# Why does a thin metal absorber stop at one half, and how thick should it be?

I am designing a free-standing NiCr film as the absorber of a bolometer for a wavelength of 10 µm. There is vacuum on both sides, no mirror behind the film, and the light arrives at normal incidence. I want an absorptance of at least 0.45.

My first idea was to give the film a sheet resistance equal to the impedance of vacuum, $Z_0$, so that the wave sees a matched load and is absorbed completely. A calculation with a thin resistive sheet gives me 4/9 instead, and the best value I can reach by changing the resistance is 1/2. Where does the other half go, which sheet resistance is best, and what thickness follows from it?

---

# Answer

The film is in parallel with the vacuum behind it, so a sheet of resistance $Z_0$ does not present a matched load. The best real sheet resistance is $Z_0/2$, or 188.4 Ω per square, and the absorptance there is 1/2. The six problems below derive this and turn it into a thickness.

**Conventions.** SI units; physical fields are the real parts of complex amplitudes times $e^{-i\omega t}$. The wave travels along $+z$, with $E$ along $x$ and $H$ along $y$. I write $k_0=\omega/c=2\pi/\lambda_0$, $Z_0=\mu_0c=1/(\varepsilon_0c)$ and $h=Z_0H$, so that $h$ has the unit of $E$. The film fills $0<z<d$. It is uniform, isotropic and nonmagnetic, with a local conductivity $\sigma$ and a finite background permittivity $\varepsilon_b$:

$$\varepsilon=\varepsilon_b+\frac{i\sigma}{\varepsilon_0\omega}.$$

Its dimensionless sheet admittance is $y=Z_0\sigma d$. For real $\sigma$ the sheet resistance is $R_s=1/(\sigma d)$, and $y$ equals the real number $x=Z_0/R_s$.

## Problem 1: From a layer to a sheet

*Relate the fields on the two faces of the film. Then let $d\to0$ at fixed $\sigma d$ and fixed frequency.*

**Solution.** Inside the film, Maxwell's equations reduce to

$$\frac{dE}{dz}=ik_0h,\qquad \frac{dh}{dz}=ik_0\varepsilon E .$$

With $n^2=\varepsilon$ and $\beta=nk_0d$, integrating from the back face to the front face gives

$$\begin{pmatrix}E(0)\\h(0)\end{pmatrix}=
\begin{pmatrix}\cos\beta&-\dfrac{i}{n}\sin\beta\\-in\sin\beta&\cos\beta\end{pmatrix}
\begin{pmatrix}E(d)\\h(d)\end{pmatrix}.$$

Now take the limit. Since $k_0/(\varepsilon_0\omega)=Z_0$,

$$k_0d\,\varepsilon=k_0d\,\varepsilon_b+iy\;\to\;iy,
\qquad \beta^2=k_0d\,(k_0d\,\varepsilon)\;\to\;0 .$$

Therefore $\cos\beta\to1$ and $\sin\beta/\beta\to1$. The off-diagonal entries follow from

$$n\sin\beta=k_0d\,\varepsilon\,\frac{\sin\beta}{\beta}\to iy,\qquad
\frac{\sin\beta}{n}=k_0d\,\frac{\sin\beta}{\beta}\to0 .$$

The layer has become a sheet with two boundary conditions:

$$E(0)=E(d),\qquad h(0)=h(d)+yE(d).$$

The electric field is continuous, and the magnetic field jumps by the sheet current.

The skin depth enters through the same limit. For real $\sigma$ it is $\delta=\sqrt{2/(\omega\mu_0\sigma)}$, and $\omega\mu_0=k_0Z_0$ gives

$$\left(\frac d\delta\right)^2=\frac{k_0d\,x}{2}.$$

At fixed $x$, a film that is thin enough compared with the wavelength is thus also thin compared with its skin depth.

## Problem 2: Reflected and transmitted amplitudes

*A wave of unit amplitude meets the sheet. Find the amplitudes $r$ and $t$.*

**Solution.** In vacuum $h=E$ for a wave going forward and $h=-E$ for one going backward. At the front face the fields are therefore $E=1+r$ and $h=1-r$. At the back face, $E=h=t$. The sheet conditions become

$$1+r=t,\qquad 1-r=(1+y)\,t .$$

Their sum is $2=(2+y)t$, hence

$$t=\frac{2}{2+y},\qquad r=-\frac{y}{2+y}.$$

This settles the first idea in the question. Reflection vanishes for $y=0$, when there is no conducting sheet. At $R_s=Z_0$ the sheet and the vacuum behind it form a parallel load $Z_0/2$, and the amplitudes are $r=-1/3$ and $t=2/3$.

## Problem 3: Absorptance

*Find the absorbed fraction $A$ of the incident power, and confirm it from the heat produced in the sheet.*

**Solution.** Both sides are vacuum, so the reflected and transmitted power fractions are $R=|r|^2$ and $T=|t|^2$. Energy conservation gives

$$A=1-R-T=\frac{|2+y|^2-|y|^2-4}{|2+y|^2}=\frac{4\,\mathrm{Re}\,y}{|2+y|^2}.$$

For a real sheet resistance this is

$$\boxed{A=\frac{4x}{(2+x)^2},\qquad x=\frac{Z_0}{R_s}}$$

The Joule heat provides a separate route. For an incident amplitude $E_0$, the field in the sheet is $tE_0$, so the mean heating per area is $\tfrac12\mathrm{Re}(\sigma d)\,|t|^2E_0^2$. The incident intensity is $E_0^2/(2Z_0)$. Their ratio is $|t|^2\,\mathrm{Re}\,y$, which equals the expression above.

The heating form also shows why more metal can absorb less. The conductance grows as $x$, while the squared field in the sheet falls as $4/(2+x)^2$. For large $x$ the product tends to zero and $r$ tends to $-1$: the sheet becomes a mirror. At $R_s=Z_0$, where $x=1$, the formula returns your value of 4/9.

## Problem 4: The maximum, and the missing half

*Find the largest $A$ and the sheet resistance that gives it. Explain the limit by symmetry.*

**Solution.** Since $|y+2|^2-|y-2|^2=8\,\mathrm{Re}\,y$, the absorptance can be written as

$$A=\frac12-\frac12\left|\frac{y-2}{y+2}\right|^2 .$$

The subtracted term is never negative, and it vanishes at $y=2$. Hence

$$\boxed{A_{\max}=\frac12\quad\text{at}\quad R_s=\frac{Z_0}{2}}$$

Numerically, $Z_0/2$ is 188.4 Ω per square. At this point $r=-1/2$ and $t=1/2$, so a quarter of the power is reflected and a quarter is transmitted. The bound holds for a complex $y$ too, so adding a reactance to the sheet cannot raise the absorptance above one half.

For the physical reason, split the one-sided illumination into two pairs of waves that arrive from both sides:

- The **symmetric pair** has amplitudes $(\tfrac12,\tfrac12)$ at the sheet.
- The **antisymmetric pair** has amplitudes $(\tfrac12,-\tfrac12)$.

Their sum is $(1,0)$, a wave from the front alone. Each pair carries half of the incident power. By symmetry, the interference terms between the pairs cancel when the outgoing power on both sides is added.

The antisymmetric pair has zero electric field at the sheet. It drives no current and loses no power, whatever the sheet resistance. The symmetric pair leaves with amplitude $(r+t)/2$ on each side. At $y=2$ we have $r+t=0$, so this pair is absorbed completely. The missing half is the antisymmetric pair, which an infinitely thin electric sheet cannot absorb.

There is a useful optical test as well. The amplitudes of Problem 2 give

$$\sqrt{\frac RT}=\frac{|y|}{2}.$$

For a real sheet, measuring $R$ and $T$ therefore yields $R_s=(Z_0/2)\sqrt{T/R}$. Equal reflectance and transmittance mark the matched film.

## Problem 5: When the current lags behind the field

*At infrared frequencies, carrier relaxation can make the sheet admittance complex. Use the Drude conductivity $\sigma=\sigma_0/(1-i\omega\tau)$ and find the best film thickness at fixed $\sigma_0$ and $\tau$.*

**Solution.** From here on let $R_s=1/(\sigma_0d)$ denote the dc sheet resistance, with $x=Z_0/R_s$ as before. Put $s=\omega\tau$. Then $y=x/(1-is)$, and Problem 3 gives

$$A=\frac{4x}{(2+x)^2+4s^2}
=\frac{4}{4+x+4(1+s^2)/x}.$$

The thickness enters through $x$ alone. The sum $x+4(1+s^2)/x$ is smallest when its two terms are equal. With $w=\sqrt{1+s^2}$,

$$x_{\rm opt}=2w,\qquad A_{\rm opt}=\frac{1}{1+w}.$$

For $s=0$ we recover $x=2$ and $A=1/2$. For $s>0$ the best film is thicker by the factor $w$, and its absorptance is below one half. At this optimum $|y|=x_{\rm opt}/w=2$, so the test $R=T$ still identifies the best thickness.

For a film whose thickness is $g$ times the optimum, $x=2wg$ and

$$A=\frac{2}{2+w\,(g+1/g)} .$$

A film too thick by some factor absorbs as much as one too thin by the same factor.

## Problem 6: The bolometer absorber

*Choose the thickness of the film for a wavelength of 10 µm. Find the range in which the absorptance is at least 0.45, and check the sheet limit against the layer of finite thickness.*

**Solution.** I use a model metal film in place of your NiCr. Its assumed dc resistivity is $\rho=1/\sigma_0=$ 1200 Ω nm, its assumed relaxation time is $\tau=$ 1 fs, and its assumed background permittivity is $\varepsilon_b=$ 1. All three are taken as independent of thickness. The thicknesses below belong to this model; for your film, insert its own resistivity and relaxation time.

**Step 1: the real-sheet design.** Setting $\rho/d=Z_0/2$ gives

$$d_0=\frac{2\rho}{Z_0},$$

which is 6.37 nm. With a purely real conductivity, this film would absorb one half in the sheet limit.

**Step 2: include relaxation.** At this wavelength $\omega\tau=$ 0.188, so $w=$ 1.018. The optimum moves to $d_{\rm opt}=wd_0=$ 6.48 nm, where the sheet absorbs 0.4956 of the incident power. Keeping $d_0$ instead would lower the absorptance by 3.8 × 10⁻⁵. The design rule $R_s=Z_0/2$ therefore remains usable for this model film.

**Step 3: find the thickness range.** Call the required absorptance $a$. The condition $A\ge a$ is equivalent to

$$g+\frac1g\le 2C,\qquad C=\frac{1/a-1}{w}.$$

Here $C=$ 1.201, which exceeds 1, so the range is

$$C-\sqrt{C^2-1}\;\le\; g\;\le\; C+\sqrt{C^2-1}.$$

The limits are $g=$ 0.536 and $g=$ 1.87. In thickness, the range runs from 3.47 nm to 12.1 nm.

**Step 4: check the finite layer.** Put $E=h=t$ at the back face into the matrix of Problem 1, and $E=1+r$, $h=1-r$ at the front face. Adding and subtracting the two rows gives

$$t=\frac{1}{\cos\beta-\frac i2\left(n+\frac1n\right)\sin\beta},\qquad
r=\frac i2\left(n-\frac1n\right)t\sin\beta .$$

The last column of the table uses $A=1-|r|^2-|t|^2$ with these amplitudes.

| Film | Thickness (nm) | dc sheet resistance (Ω per square) | $A$, sheet | $A$, layer |
|---|---:|---:|---:|---:|
| Lower limit | 3.47 | 345 | 0.4500 | 0.4500 |
| Optimum | 6.48 | 185 | 0.4956 | 0.4957 |
| Upper limit | 12.1 | 99.2 | 0.4500 | 0.4501 |

The two absorptance columns agree to within a relative difference of 0.002. The length scales explain why: at the upper limit $k_0d=$ 0.0076, and the skin depth calculated from the dc conductivity is 101 nm.

**The design result.** For the model film, aim for a thickness of 6.48 nm. Its dc sheet resistance is then 185.1 Ω per square, close to the real-sheet value $Z_0/2$, and it absorbs 0.496 of the incident power. To check the thickness optically, compare reflectance with transmittance at the design wavelength. In the sheet limit $R>T$ means that the film is thicker than the optimum, and $R<T$ means that it is thinner.

The fraction of incident power that is absorbed, reflected or transmitted in the sheet limit is plotted against the film thickness, for a wavelength of 10 µm with $\rho=$ 1200 Ω nm and $\tau=$ 1 fs held fixed. The curves of $R$ and $T$ cross at the thickness where $A$ is largest. Around this crossing, $A$ stays above the required value from 3.47 nm to 12.1 nm.

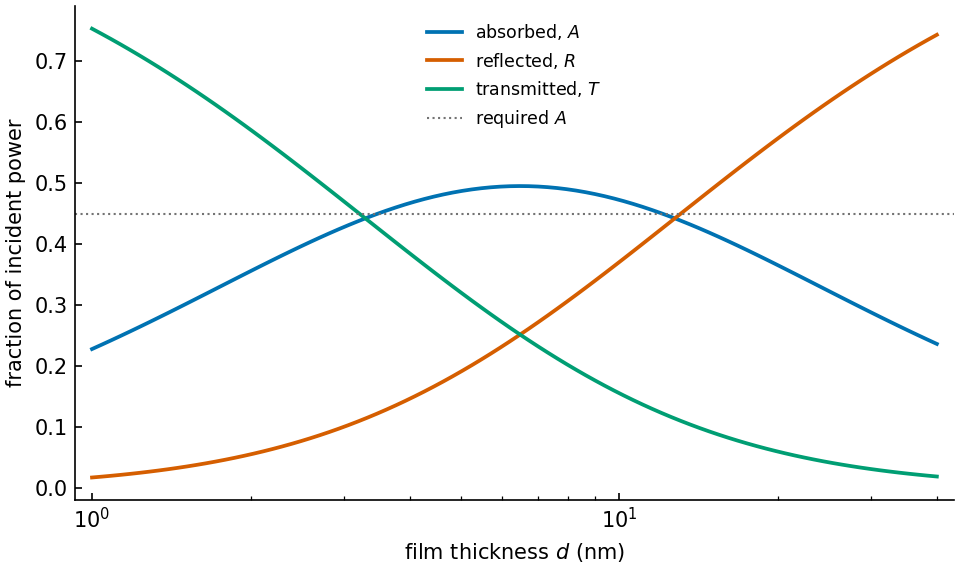

